Thin-foil relaxation of the apparent lattice mismatch

A coherent layer on a (001) substrate stores its misfit as a biaxial strain, and for C12 > 0 the Poisson response to that strain enlarges the mismatch along the growth direction. Cutting a thin cross-section frees one of the two strained directions and removes part of this response. The derivation below finds the mismatch before and after thinning, and then the correction that remains when the foil has a finite thickness.

1. Premises and conventions

The axes are x = [100], y = [010] and z = [001]. The growth direction is +z, the interface lies at z = 0, and the layer occupies 0 < z < h. The cross-section is a foil with normal x and faces at x = ±t/2.

Let a_S be the lattice parameter of the unstrained cubic substrate and a_L that of the unstrained cubic layer. The misfit is

f = (a_L − a_S)/a_S.

It is positive for a layer with the larger lattice parameter. Strains ε in the layer are measured from the layer's own unstrained lattice, tensile strains and stresses are positive, and terms of second order in f are dropped.

The apparent mismatch m compares the layer's actual lattice parameter along z with a_S. That parameter is a_L(1 + ε_zz) = a_S(1 + f)(1 + ε_zz), so to first order

m = f + ε_zz.   (1)

The further premises are these.

(a) Both crystals are linearly elastic and cubic, with axes along x, y and z. The normal stresses follow from
σ_xx = C11 ε_xx + C12(ε_yy + ε_zz),
and from its two cyclic partners. The strain energy is positive definite, which requires C11 > |C12|, C11 + 2C12 > 0 and C44 > 0.

(b) The interface is coherent, without misfit dislocations.

(c) The substrate is so deep compared with h that it neither stretches nor bends under the force of the layer. The foil is long along y, and the substrate therefore holds the layer at the substrate's lattice parameter along y before and after thinning.

(d) The top surface and the two foil faces carry no traction.

2. The layer before thinning

Coherence along x and y gives a_L(1 + ε_xx) = a_L(1 + ε_yy) = a_S. To first order, ε_xx = ε_yy = −f. The top surface is free, and in a uniform state this makes σ_zz zero throughout the layer:

0 = C11 ε_zz − 2C12 f, so ε_zz = 2(C12/C11) f.

Equation (1) then gives the mismatch of the unthinned layer,

m_b = f(1 + 2C12/C11) = f(C11 + 2C12)/C11.   (2)

The in-plane stress follows by inserting the strains:

σ_xx = σ_yy = −f(C11 + C12 − 2C12²/C11) = −M f,
M = (C11 − C12)(C11 + 2C12)/C11.   (3)

The factor M is positive by premise (a). A layer with f < 0 is thus under tension in the plane.

3. The layer in the thin-foil limit

The foil faces must be free of traction, but the state of section 2 has σ_xx = −M f there. Consider instead a uniform state in which both σ_xx and σ_zz vanish, while the substrate still imposes ε_yy = −f. The two stress conditions are

C11 ε_xx + C12 ε_zz = C12 f,
C12 ε_xx + C11 ε_zz = C12 f.

Subtracting them gives (C11 − C12)(ε_xx − ε_zz) = 0. Since C11 > C12, the two strains are equal, and either condition yields

ε_xx = ε_zz = ν f, with ν = C12/(C11 + C12).   (4)

The only nonzero stress is σ_yy = −E f, where

E = (C11 − C12)(C11 + 2C12)/(C11 + C12).

This is uniaxial stress along a cube axis, so ν is the Poisson ratio and E the Young modulus for that axis. Thinning has changed a biaxial state into a uniaxial one. From equation (1),

m_t = f(1 + ν) = f(C11 + 2C12)/(C11 + C12).   (5)

Dividing equation (5) by equation (2) gives

m_t/m_b = C11/(C11 + C12) = 1 − ν.   (6)

The misfit cancels from this ratio. For C12 > 0 the factor is smaller than one, and |m| falls on thinning. Because C12 < C11, it stays above 1/2.

The uniform state satisfies equilibrium inside the layer and leaves the foil faces and the top surface free. One condition is still unmet: at z = 0 the layer has ε_xx = ν f, whereas coherence with an unstrained substrate would require −f. A transition zone must therefore join the two crystals.

4. Why the limit holds away from the interface

Call the actual state minus the uniform state of section 3 the departure. Within the layer, the departure has no traction on the foil faces or on the top surface. Take the part of the layer above any plane z = constant. It is in equilibrium, and the cut is its only loaded surface along the xz section. The tractions on the cut therefore have zero resultant force and zero resultant moment.

Saint-Venant's principle applies to a linearly elastic strip with positive-definite energy, free sides and such self-equilibrated end loads. It states that the departure decays exponentially with distance from the loaded end. The strip width t is the length that sets the decay, so the decay length is t times a function of the elastic-constant ratios. At fixed z > 0 the departure vanishes as t/z → 0. This establishes equation (5) for t much smaller than the distance from the interface.

5. The transition zone and the layer average

To find the effect of a finite t/h, let layer and substrate have the same elastic constants. Write the actual state as the state before thinning plus a relaxation field. By premise (c), the relaxation field has ε_yy = 0. Its face traction must cancel equation (3), so on x = ±t/2

σ_xx = P for z > 0, σ_xx = 0 for z < 0, σ_xz = 0, with P = M f.

For ε_yy = 0, inverting Hooke's law for the other two normal strains gives

ε_xx = α σ_xx − β σ_zz, ε_zz = α σ_zz − β σ_xx,
α = C11/(C11² − C12²), β = C12/(C11² − C12²).   (7)

Let ⟨…⟩ denote the average over the foil thickness at fixed z. Averaging the equilibrium equation ∂σ_xz/∂x + ∂σ_zz/∂z = 0 removes the first term, because σ_xz vanishes on both faces. Hence ⟨σ_zz⟩ does not depend on z. It is zero at the free top, so it is zero everywhere. With S(z) = ⟨σ_xx⟩/P, equation (7) becomes

⟨ε_zz⟩ = −βP S(z).

Inserting P and β gives −βP = −f C12(C11 + 2C12)/[C11(C11 + C12)] = m_t − m_b. The thickness-averaged mismatch in the layer is therefore

⟨m⟩(z) = m_t + (m_b − m_t)[1 − S(z)].   (8)

The layer may be extended upward without end when calculating S. By section 4, the departure at z = h is exponentially small in h/t, and so is the change caused by restoring the top surface there.

The face load is a step, which has the Fourier form

P[1/2 + (1/π) ∫₀^∞ (sin kz)/k dk].

The constant part produces the uniform stress σ_xx = P/2. For a face load sin kz of unit amplitude, use a stress function φ with σ_xx = ∂²φ/∂z², σ_zz = ∂²φ/∂x² and σ_xz = −∂²φ/∂x∂z. These stresses satisfy equilibrium identically. Compatibility requires

∂²ε_xx/∂z² + ∂²ε_zz/∂x² = ∂²γ_xz/∂x∂z, with γ_xz = σ_xz/C44.

Substituting equation (7) gives

∂⁴φ/∂x⁴ + 2ρ ∂⁴φ/∂x²∂z² + ∂⁴φ/∂z⁴ = 0,
ρ = (C11² − C12²)/(2C11 C44) − C12/C11.   (9)

Set φ = F(u) sin kz with u = kx. Then F'''' − 2ρF'' + F = 0. For −1 < ρ < 1, define c = √[(1 + ρ)/2] and s = √[(1 − ρ)/2]. The solutions even in u are

F = A cosh(cu) cos(su) + B sinh(cu) sin(su).

Let K = kt/2 be the value of u on the face x = t/2. Zero shear traction means F'(K) = 0, which is met by

A = c cosh(cK) sin(sK) + s sinh(cK) cos(sK),
B = s cosh(cK) sin(sK) − c sinh(cK) cos(sK),

up to a common factor set by the load amplitude. That factor cancels in the ratio G of the thickness-averaged σ_xx to its value on the face. Direct substitution, with c² + s² = 1, gives

F(K) = [s sinh(2cK) + c sin(2sK)]/2,
∫₀^K F du = cs[cosh(2cK) − cos(2sK)],

and therefore

G(K) = 2cs[cosh(2cK) − cos(2sK)] / {K[s sinh(2cK) + c sin(2sK)]}.   (10)

Adding the Fourier components gives S = 1/2 + (1/π)∫₀^∞ G (sin kz)/k dk. For z > 0 the step representation also gives 1/2 = (1/π)∫₀^∞ (sin kz)/k dk. Subtraction yields

1 − S(z) = (1/π) ∫₀^∞ (1 − G)(sin kz)/k dk.

Now integrate over z from 0 to ∞. Insert a factor exp(−ηz) with η > 0 and use

∫₀^∞ exp(−ηz) sin kz dz = k/(k² + η²).

As η → 0 this tends to 1/k. The remaining k integral converges: expansion of equation (10) gives 1 − G = K⁴/45 + … at small K, and G → 2c/K at large K. Changing the variable from k to K gives

∫₀^∞ (1 − S) dz = δ t, δ = (1/2π) ∫₀^∞ [1 − G(K)]/K² dK.   (11)

Replacing the upper limit of the z integral by h changes it by an exponentially small amount. Averaging equation (8) over the layer height then gives

m_av = m_t + (m_b − m_t) δ t/h,   (12)

apart from terms exponentially small in h/t. The correction is linear in t/h, and equation (5) is recovered as t/h → 0.

6. Numerical illustration

Take a coherent silicon–carbon alloy layer with 1 % of its atoms carbon, grown on Si (001). The layer is 150 nm thick, and the foil cut normal to [100] is 25 nm thick. The misfit is assumed to be f = −0.35 %. The layer is also assumed to have the elastic constants of silicon, for which the compiled values of Oses 2018 are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa. The results below belong to this model.

Before thinning, equation (2) gives

m_b = −0.620 %.

The Poisson ratio is ν = 0.279, and the thin-foil limit of equation (5) is

m_t = −0.447 %.

Their ratio is C11/(C11 + C12) = 0.721, as equation (6) requires.

For the finite foil, t/h = 0.167. Equation (9) gives ρ = 0.500, which lies in the range used for equation (10), and equation (11) gives δ = 0.0522. The share of the difference m_b − m_t that survives in the layer average is δt/h = 0.870 %. Equation (12) then yields

m_av = −0.449 %.

The height z above the interface, in units of the foil thickness t, is the variable against which the thickness-averaged mismatch ⟨m⟩ of equation (8) is plotted, with f = −0.35 % and the elastic constants of silicon held fixed. At the interface ⟨m⟩ starts midway between m_b and m_t. It then moves quickly to m_t, passes slightly beyond it and returns towards it, so the transition zone is confined to heights comparable with t.

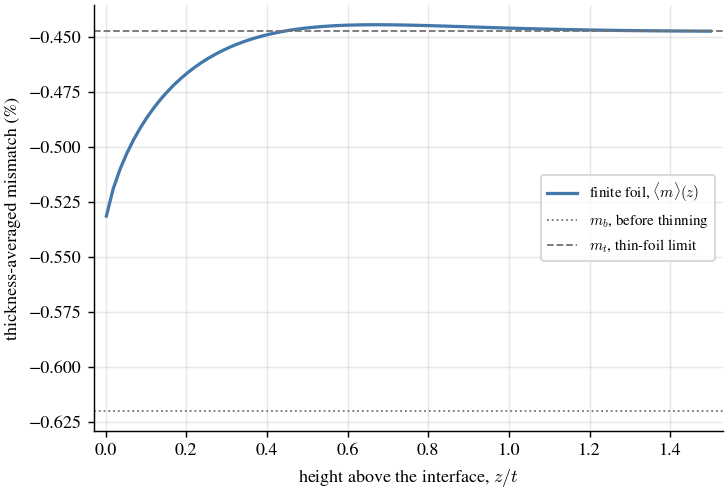

If this layer average were converted to a misfit with the unthinned formula, equation (2), the result would be −0.253 % instead of the assumed −0.35 %. Conversion with the thin-foil formula, equation (5), gives −0.351 %.